# Prediction: silica with atoms four times as heavy

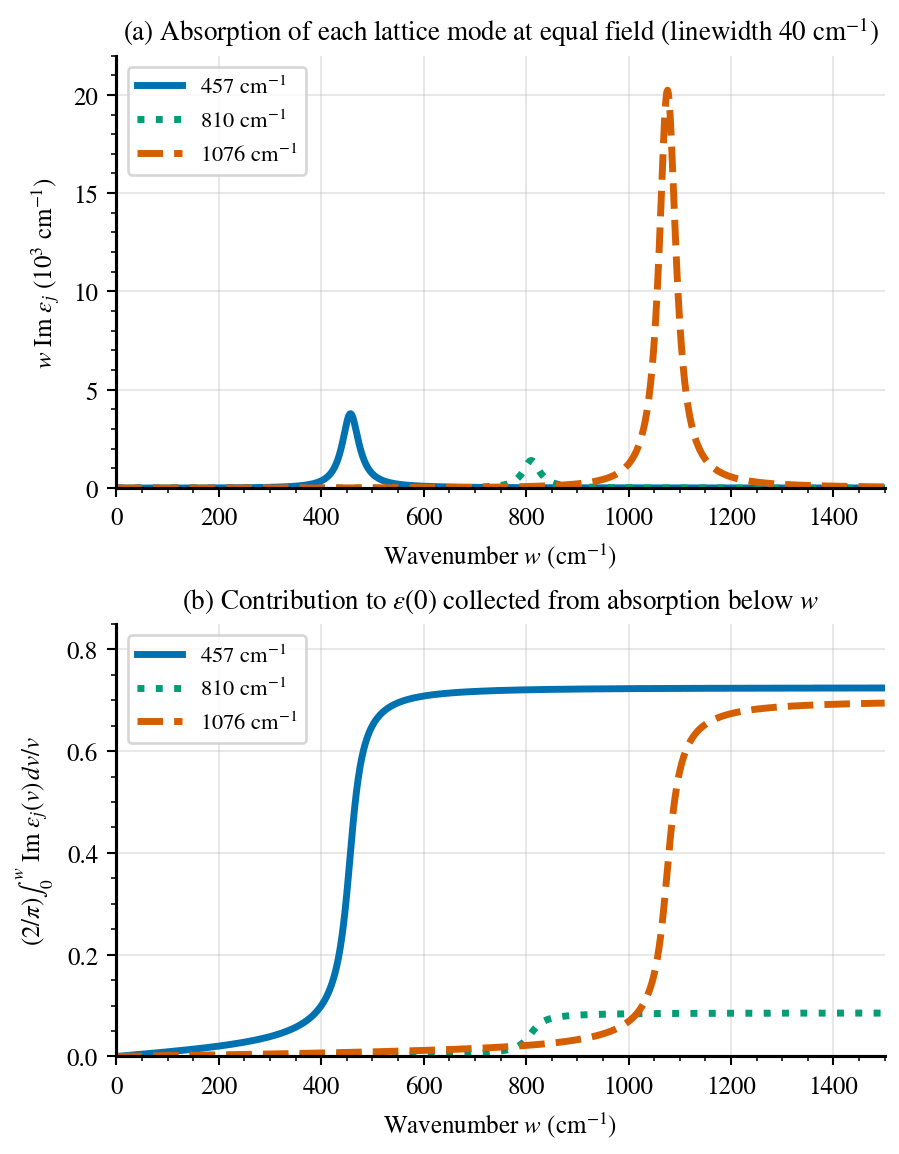

Heavier atoms are often expected to respond less to a static field, and so to lower the permittivity $\varepsilon(0)$. The curves, from a model of dense silica with three lattice modes and one assumed linewidth, point elsewhere.

In (a), the orange peak is a little over five times as high as the blue one. With equal linewidths, that is the ratio of their oscillator strengths. Yet in (b) the blue curve levels off slightly above the orange. A mode's static contribution is its strength divided by its resonant wavenumber squared, and $(1076/457)^2 \approx 5.5$ slightly outweighs the orange mode's advantage in strength.

**Prediction:** make every atom four times as heavy, keeping charges, spring constants, electronic response and linewidth fixed. Strength varies as 1/mass, and so does the squared wavenumber.

- **Panel (a):** each peak moves to half its wavenumber and falls to a quarter of its height. Orange now peaks at 538 cm⁻¹.
- **Panel (b):** each step moves left with its peak, but the final plateaus stay where you read them now.

So $\varepsilon(0)$ doesn't change. In a static field the atoms stop where spring force balances electric force, and mass enters neither. It sets only how quickly they can follow a changing field.